Observed order and Richardson extrapolation of a terminal quantity

Statement

Let f(h) be a terminal quantity computed on a mesh of spacing h, and let f* be its limit for h → 0. Three meshes with spacings h, rh and r²h, where r > 1, give the values f₁, f₂ and f₃, so that index 1 marks the finest mesh. Device, bias and discretisation scheme are the same on all three, and the discrete equations are taken as solved without iteration or rounding error. For f₂ ≠ f₁ put

ρ = (f₃ − f₂)/(f₂ − f₁).

For ρ > 1 the observed order and the extrapolated value are defined by

p_obs = ln ρ / ln r,   (1)

f_ext = f₁ + (f₁ − f₂)/(r^p_obs − 1).   (2)

(a) One error term. If f(h) = f* + C h^p on the three meshes, with C ≠ 0 and p > 0, then p_obs = p and f_ext = f*.

(b) Two error terms. Let f(h) = f* + C h^p + D h^m with m > p. Write u = C h^p and v = D h^m for the two terms on the finest mesh, and put a = r^p and b = r^m. Then

ρ = a + (b − a)(b − 1)v / [(a − 1)u + (b − 1)v],   (3)

f_ext − f* = (b − a)² uv / [(a − 1)²u + (b − 1)²v].   (4)

For D ≠ 0 and h → 0, the error of the observed order vanishes as h^(m−p) and the error of f_ext as h^m. If p is known and replaces p_obs in (2), the resulting value f_p obeys

f_p − f* = −(b − a)v/(a − 1).   (5)

(c) Any three values with ρ > 1 can be fitted by a constant plus a single power of h. Three such values therefore cannot confirm the premise of (a).

Proof

Under the premise of (b), the errors eₖ = fₖ − f* are

e₁ = u + v,   e₂ = au + bv,   e₃ = a²u + b²v.

The unknown limit drops out of the differences:

f₂ − f₁ = (a − 1)u + (b − 1)v,

f₃ − f₂ = a(a − 1)u + b(b − 1)v.

For v = 0 their quotient is ρ = a = r^p, so (1) returns p. The correction in (2) is then −(a − 1)u/(a − 1) = −u, which removes the error of f₁. This proves (a).

For v ≠ 0 the quotient is (3). Since r^p_obs = ρ, equation (2) can be written as

f_ext − f* = e₁ − (e₂ − e₁)²/(e₃ − 2e₂ + e₁) = (e₁e₃ − e₂²)/(e₃ − 2e₂ + e₁).

The last numerator equals (b − a)²uv and the denominator equals (a − 1)²u + (b − 1)²v, which gives (4). As h → 0, the ratio v/u = (D/C)h^(m−p) tends to zero, and to first order in it

p_obs − p ≈ (b − a)(b − 1)v / [a(a − 1)u ln r],

f_ext − f* ≈ (b − a)²v/(a − 1)².

These are the stated powers of h. With the known order, f_p − f* = u + v − [(a − 1)u + (b − 1)v]/(a − 1), which reduces to (5). This proves (b).

For (c), put w = (f₂ − f₁)/(ρ − 1). Then f_ext + w, f_ext + ρw and f_ext + ρ²w equal f₁, f₂ and f₃, so a single power with exponent p_obs passes through all three values. A fourth mesh supplies a second triple, and by (a) the two observed orders must agree if the error is a single power.

Model: generation dark current of a Ge photodiode

Take a one-sided abrupt n⁺p junction of area A in the depletion approximation, with acceptor density N_A, permittivity ε = ε_r ε₀ and total potential drop V (built-in plus reverse bias). The coordinate x runs from the depletion edge on the p side, x = 0, to the junction, x = W. With q the elementary charge, the width and the magnitude of the field are

W = √(2εV/(qN_A)),   F(x) = F_m x/W,   F_m = qN_A W/ε.

Electron–hole pairs are generated at the assumed rate

G = G₀[1 + (F/F₀)² + κ(F/F₀)⁴] = G₀[1 + γs² + δs⁴],

where s = x/W, γ = (F_m/F₀)², δ = κγ² and κ ≥ 0. The model has no recombination in the layer, and no carriers enter it from the neutral regions.

The electron particle flux Φ towards the junction obeys dΦ/dx = G with Φ(0) = 0. At x = W electrons carry the whole current. Counted positive in the reverse direction, the dark current is qAΦ(W), or

I* = I₀(1 + γ/3 + δ/5),   I₀ = qAG₀W.   (6)

For the box method, divide the layer into N cells of width h = W/N, with nodes xⱼ = jh for j = 0, …, N. Each interior node owns a box of width h, and each end node a box of width h/2. The field at the nodes is prescribed by F(x). In each box, the outgoing flux minus the incoming flux is set equal to the box width times G(xⱼ). When these N + 1 equations are added, the interior fluxes cancel and leave

I_N = qAh[G(x₀)/2 + G(x₁) + … + G(x_(N−1)) + G(x_N)/2].

The power sums over j = 0, …, N are

Σj² = N³/3 + N²/2 + N/6,

Σj⁴ = N⁵/5 + N⁴/2 + N³/3 − N/30.

The half weight at the last node removes the second term of each, so for every N

I_N = I* + I₀(γ + 2δ)/(6N²) − I₀δ/(30N⁴).   (7)

One error term: meshes of four, two and one cells

For κ = 0, equation (7) has the form required by (a), with p = 2 and C = I₀γ/(6W²). The smallest three cell counts in a constant ratio are N = 4, 2, 1, with r = 2. They give

f₁ = I₀(1 + 11γ/32),   f₂ = I₀(1 + 3γ/8),   f₃ = I₀(1 + γ/2).

The differences are f₂ − f₁ = I₀γ/32 and f₃ − f₂ = I₀γ/8. Hence ρ = 4, p_obs = 2 and

f_ext = I₀(1 + 11γ/32 − γ/96) = I₀(1 + γ/3) = I*.

Meshes of five, three and two nodes thus recover the continuum current exactly, as (a) states.

For numbers, take ε_r = 16.2 for Ge (compiled value at 300 K, Ioffe Institute). The assumed parameters are N_A = 10¹⁶ cm⁻³, V = 1.5 V, A = 10⁻⁴ cm², G₀ = 10²⁰ cm⁻³ s⁻¹ and F₀ = 30 kV/cm, so the currents below are those of the model. They give W = 518 nm, F_m = 57.9 kV/cm, γ = 3.72 and I₀ = 83.03 nA. The three meshes yield

N = 4:   f₁ = 189.30 nA
N = 2:   f₂ = 198.96 nA
N = 1:   f₃ = 237.61 nA

Equations (1) and (2) give p_obs = 2.000 and f_ext = 186.08 nA, and (6) gives I* = 186.08 nA. The finest mesh by itself is too high by 1.73 %.

Two error terms: comparison with (b)

For κ > 0, equation (7) has the form required by (b), with p = 2 and m = 4. With N the cell count of the finest mesh and r = 2,

u = I₀(γ + 2δ)/(6N²),   v = −I₀δ/(30N⁴),   a = 4,   b = 16.

Equations (3) to (5) become

ρ = 4 + 60v/(u + 5v),   f_ext − I* = 16uv/(u + 25v),   f_p − I* = −4v.   (8)

Here u > 0, v < 0 and |v|/u < 1/(10N²). For N ≥ 4 both denominators in (8) are therefore positive, and 1 < ρ < 4. It follows that the observed order lies below 2 and that f_ext lies below I*, while f₁ and f_p lie above I*.

With an assumed κ = 0.5, δ = 6.93 and I* = 301.19 nA. The errors in the table are in nA.

Cells | p_obs | f₁ − I* | f_ext − I* | f_p − I*
4, 2, 1 | 1.886 | 15.1 | −1.37 | 0.300
8, 4, 2 | 1.973 | 3.80 | −0.0773 | 0.0187
16, 8, 4 | 1.993 | 0.950 | −0.00472 | 0.00117

By (c), the first triple alone is fitted by a single power with exponent 1.886. The different order of the second triple shows that the error is not a single power.

By (8), as N → ∞ each halving of h divides 2 − p_obs and the error of f₁ by 4, and divides the errors of both extrapolated values by 16. The ratio of the latter two errors is (f_ext − I*)/(f_p − I*) = −4u/(u + 25v), which exceeds 4 in magnitude and tends to −4. For κ > 0 in this model, extrapolation with the known order 2 is thus closer to I* than extrapolation with the observed order. For κ = 0 both return I*.

The magnitude of the error in the dark current is plotted from (7) and (8) against the cell count N of the finest mesh, treated as continuous, for κ = 0.5, γ = 3.72 and r = 2. On the logarithmic axes the error of f₁ falls with a slope close to −2, and the errors of both extrapolated values with slopes at or close to −4. The curve for the observed order stays above that for the known order, by a factor that tends to 4.

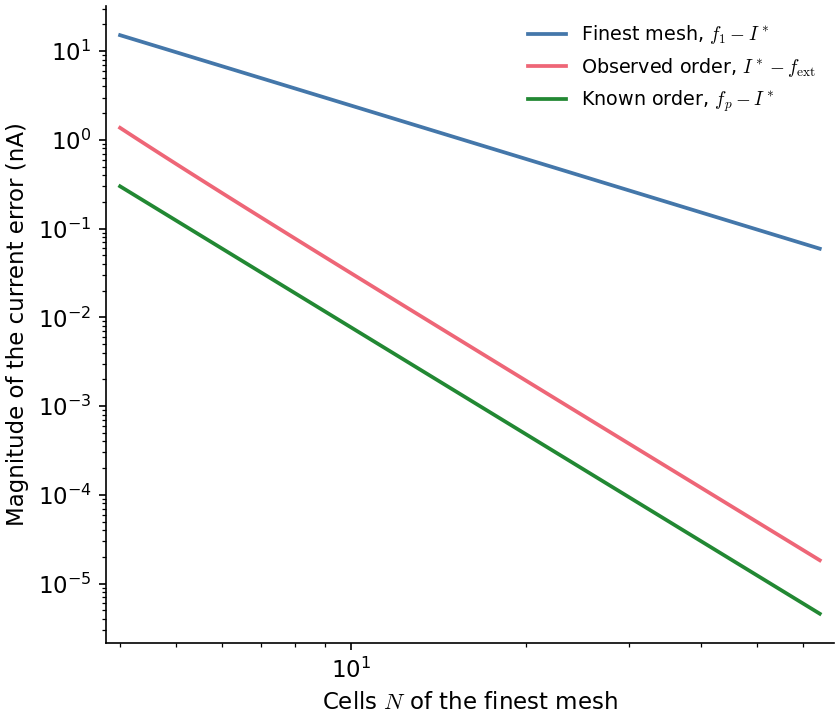

